# Wall hits per entering particle: limits and scaling

## Premises and the count

I follow Cl₂ molecules entering a trench etched in silicon. The trench has width $w$, depth $d$, length $L$ and aspect ratio $a=d/w$. The premises are:

- flights between walls are straight and free of gas collisions;
- the particle flux through the planar opening is uniform and follows the cosine law, as from an isotropic gas;
- each hit ends in sticking with probability $s$, otherwise in re-emission by the cosine law, independent of the incoming direction;
- the wall area is finite, and at $s=0$ a particle leaves with probability one.

Let $n$ be the number of hits at $s=0$, counted from entry to the first exit. I write $N_0=\langle n\rangle$, and $N(s)$ for the mean number of hits with sticking, the final sticking hit included.

At $s=0$ I try a uniform flux $J$ on every wall, equal to the flux through the opening. Each wall point then sees the same cosine-law emission from every direction, whether a wall or the opening lies there, and so receives $J$. The trial balances.

It is also the flux produced by the entering particles. Summed over successive hits, their flux $\Phi$ grows to a limit not above $J$. The difference $D=J-\Phi$ reproduces itself under re-emission, so its area integral is at most $J\int P(\text{still inside after }m\text{ hits})\,dA$ for every $m$. This tends to zero, hence $\Phi=J$. Dividing the hit rate $JA_\text{wall}$ by the entry rate $JA_\text{open}$ gives

$$N_0=\frac{A_\text{wall}}{A_\text{open}} .$$

The wall area includes the bottom. The shape enters through this ratio alone.

## Dimensional analysis

The lengths are $w$, $d$, $L$ and the gas mean free path $\lambda$. The other inputs are $s$, the entering flux and the molecular speed. A count of hits has no dimension. Independent particles make it independent of the flux, and straight flights make it independent of the speed. What remains is

$$N=f\!\left(a,\ \frac dL,\ s,\ \frac d\lambda\right),$$

with $d/\lambda\to0$ under the premises. Enlarging the trench at fixed shape leaves $N$ unchanged.

I can bound what $\lambda$ does. For an isotropic gas of density $\rho$ and speed $v$ filling the trench volume $A_\text{open}d$, the path travelled per unit time is $\rho vA_\text{open}d$ and the entry rate is $\rho vA_\text{open}/4$. The mean path $\bar\ell$ per visit at $s=0$ is therefore four times the depth. Suppose encounters occur at the constant rate $1/\lambda$ per unit path. A path $\ell$ then has an encounter with probability $1-e^{-\ell/\lambda}\le\ell/\lambda$, so a visit has one with probability at most $\bar\ell/\lambda$.

## Geometry at zero sticking

Adding two sidewalls, two end walls and the bottom gives

$$N_0=1+2a+\frac{2d}{L}.$$

**Aspect ratio, $L\to\infty$.** For small $a$ the bottom supplies the leading 1 and the sidewalls the correction $2a$. For large $a$, $N_0=2a\,[1+1/(2a)]$. The two contributions are equal at $a=1/2$.

**Length.** For large $L$ the end walls add $2d/L$. For small $L$ they dominate, and $N_0\simeq 2d/L$ with the correction $1+2a$. The crossover is at $L=2aw/(1+2a)$.

From here on $L\to\infty$ unless a length is stated.

## Strong sticking

Hit $k$ takes place if the particle has survived $k-1$ hits and has not left, so

$$N(s)=\sum_{k\ge1}(1-s)^{k-1}P(n\ge k).$$

A particle entering through a planar opening must hit a wall, so $P(n\ge1)=1$. With $Q=P(n=1)$,

$$N(s)=1+(1-s)(1-Q)+O\big((1-s)^2\big).$$

Let $\varphi$ be the probability that a particle re-emitted at a wall point flies straight out. By reciprocity, the first-hit density at that point is $\varphi/A_\text{open}$, so $Q=\int\varphi^2dA/A_\text{open}$. With $w=1$, a sidewall point at depth $z$ has $\varphi=\tfrac12\big(1-z/\sqrt{1+z^2}\big)$. A bottom point at distance $x$ from one wall has

$$\varphi=\frac12\left[\frac{x}{\sqrt{x^2+a^2}}+\frac{1-x}{\sqrt{(1-x)^2+a^2}}\right].$$

The two sidewalls together contribute $1+a-\sqrt{1+a^2}-\tfrac12\arctan a$. For large $a$ this is $1-\pi/4+O(a^{-3})$, while the bottom has $\varphi\simeq1/(2a)$ and contributes $1/(4a^2)$. Hence

$$1-Q=\frac{\pi}{4}-\frac{1}{4a^2}+O(a^{-3}).$$

For small $a$ the sidewalls contribute $a/2$ and the bottom $1-a-\pi a/4$, so

$$1-Q=\left(\frac12+\frac\pi4\right)a+O(a^2).$$

The leading forms cross at $a=\pi/(2+\pi)=$ 0.611.

## Weak sticking at fixed depth

The sum over $k$ can also be written as $N(s)=\langle[1-(1-s)^n]/s\rangle$. Expanding in $s$,

$$N(s)=N_0-s\left\langle\frac{n(n-1)}2\right\rangle+O(s^2).$$

The quantity $n(n-1)/2$ counts, for each hit, the hits that follow it. Let $t$ be the mean number of hits from a given hit onward at $s=0$, that hit included. Hits are uniform over the wall area, so with the area average $\bar t$,

$$N(s)=N_0\,[1-s(\bar t-1)]+O(s^2).$$

The linear form reaches zero at $s_1=1/(\bar t-1)$, which I take as the scale where weak sticking ends.

To get $\bar t$ I divide each sidewall into 40 equal strips and keep the bottom as one element. In this strip model a particle is re-emitted uniformly over the element it hits. Let $F_{ij}$ be the probability of flying from element $i$ to element $j$. For strips of height $h$ on opposite walls, again with $w=1$,

$$F_{ij}=\frac{g(i-j+1)+g(i-j-1)-2g(i-j)}{2h},\qquad g(k)=\sqrt{1+k^2h^2}.$$

The factors to the bottom and the opening are strip averages of $\tfrac12(1-z/\sqrt{1+z^2})$, with $z$ the distance to that plane. Reciprocity gives the reverse factors. If $p_i$ is the probability that the first hit is on element $i$, then

$$N(s)=p^{T}\,[I-(1-s)F]^{-1}\mathbf 1,\qquad t=(I-F)^{-1}\mathbf 1 .$$

At $s=0$ the mean visits to element $i$ are $A_i/A_\text{open}$: inserting this and using $A_iF_{ij}=A_jF_{ji}$ turns the balance into the statement that each element's flight probabilities add to one. The strip model therefore keeps $N_0=A_\text{wall}/A_\text{open}$ for any number of strips.

## Deep trench at fixed sticking

For $s>0$ and $a\to\infty$, the histories in a finite and a bottomless trench agree until depth $d$ is reached. The probability of reaching it tends to zero, and the mean number of later hits is at most $1/s$. So $N(s)$ tends to a bottomless-trench value $N_\infty(s)$.

With $w=1$, successive hits differ in depth by independent steps of density $\tfrac12(1+z^2)^{-3/2}$. I replace the gas above the opening by an upward continuation of the walls, carrying the same uniform flux. Let $S_k$ be the sum of $k$ steps and $x^+=\max(x,0)$. Integrating over the starting height above the opening,

$$P(n\ge k)=2\,\big\langle\big(\min_{1\le j\le k}S_j\big)^+\big\rangle .$$

Spitzer's identity, for independent identically distributed steps of finite mean, reads

$$\langle\max(0,S_1,\dots,S_k)\rangle=\sum_{j=1}^k\frac{\langle S_j^+\rangle}{j}.$$

Subtract the same identity for $k-1$. The left side becomes $\langle(S_k-\max_{0\le j<k}S_j)^+\rangle$ with $S_0=0$. Reversing the order of the steps turns this into the mean of $(\min_{1\le j\le k}S_j)^+$. Since the steps are symmetric,

$$P(n\ge k)=\frac{\langle|S_k|\rangle}{k}.$$

The characteristic function of one step is $qK_1(q)$, with $K_1$ the modified Bessel function. Using $|x|=(2/\pi)\int_0^\infty(1-\cos qx)\,dq/q^2$ and summing over $k$,

$$N_\infty(s)=\frac{2}{\pi(1-s)}\int_0^\infty\ln\!\left[\frac{1-(1-s)\,qK_1(q)}{s}\right]\frac{dq}{q^2}.$$

For small $s$ I need small $q$, where

$$1-qK_1(q)\simeq\frac{q^2}{2}\left[\ln\frac2q+\frac12-\gamma\right]$$

and $\gamma$ is Euler's constant. Choose $\kappa$ by $s=\kappa^2\Lambda/2$ with $\Lambda=\ln(2/\kappa)+\tfrac12-\gamma$, and put $q=\kappa y$. The logarithm becomes $\ln[1+y^2(1-\ln y/\Lambda)]$. Its leading part integrates to $\int_0^\infty\ln(1+y^2)\,dy/y^2=\pi$. The first correction is proportional to $\int_0^\infty\ln y\,dy/(1+y^2)$, which vanishes under $y\to1/y$. Hence $N_\infty=(2/\kappa)[1+O(\Lambda^{-2})]$, or with the relation for $\kappa$,

$$s\simeq\frac{2}{N_\infty^2}\left(\ln N_\infty+\frac12-\gamma\right).$$

To leading logarithm, $N_\infty\simeq\sqrt{\ln(1/s)/s}$.

## Where depth gives way to sticking

The geometric limit is $2a+1$ and the deep limit is $N_\infty(s)$. Equating them through the small-$s$ form gives

$$s_\times=\frac{2\,[\ln(2a+1)+\frac12-\gamma]}{(2a+1)^2}.$$

For $s\ll s_\times$ the area ratio sets the count; for $s\gg s_\times$ sticking does. At large $a$ the crossover falls as $\ln(2a)/(2a^2)$.

The plot below shows $s_\times$ and its large-$a$ form against the aspect ratio, for $L\to\infty$. Well below the curve of $s_\times$ the area ratio sets the count, and well above it sticking does. The large-$a$ form lies above $s_\times$ and approaches it as the trench deepens.

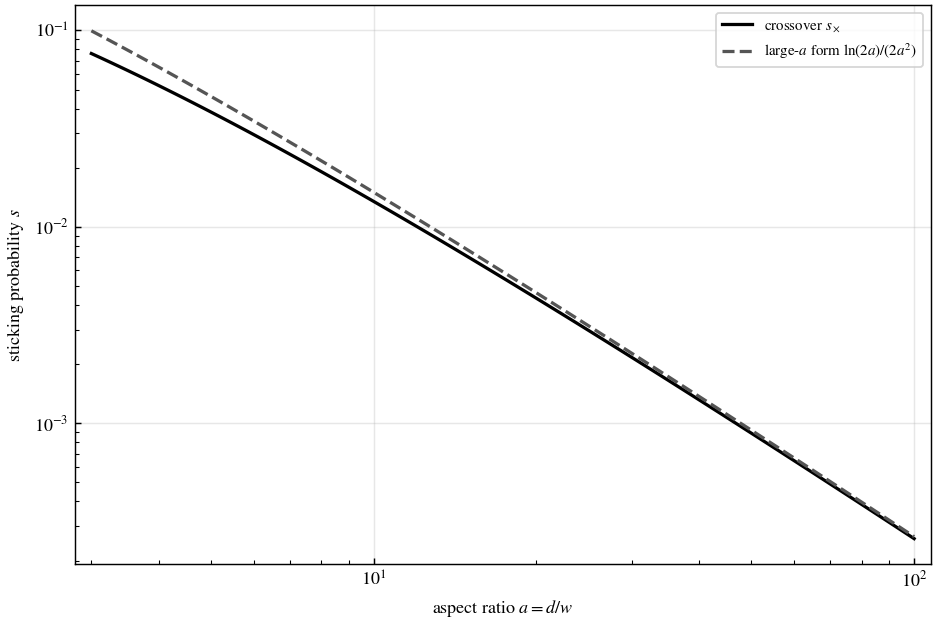

## Numbers for the Cl₂ trench

I take $a=$ 10 and $w=$ 50 nm, so $d=$ 500 nm.

- Without sticking, $N_0=$ 21. A finite length of 2000 nm raises it to 21.5. The end walls would equal the other walls at $L=$ 47.6 nm.
- At $s=0$ a fraction 0.217 of entering molecules leaves after a single hit.
- The strip model gives $\bar t=$ 37.9, hence $s_1=$ 0.0271. The crossing of the two limits lies at $s_\times=$ 0.0135.
- The mean path per visit at $s=0$ is 2000 nm. For gas at 300 K and 1 Pa with an assumed hard-sphere diameter $\sigma$ of 0.5 nm, I set $\lambda=k_BT/(\sqrt2\,\pi\sigma^2p)=$ 3.73 mm, where $p$ is the pressure. The encounter bound is then 5.36 × 10⁻⁴, and it reaches one at 1860 Pa.

The sticking probabilities below are assumed, so the table describes the model rather than a measured Cl₂–silicon surface. The last column, $sN(s)$, is the fraction of entering molecules that stick, because each hit sticks with probability $s$.

| $s$ | $N(s)$, strip model | $N_\infty(s)$ | $sN(s)$, strip model |
|---|---|---|---|
| 0.001 | 20.3 | 91.7 | 0.0203 |
| 0.01 | 15.5 | 23.6 | 0.155 |
| 0.1 | 5.27 | 5.39 | 0.527 |
| 0.5 | 1.70 | 1.70 | 0.851 |

In the last row the finite and bottomless trenches agree within one percent.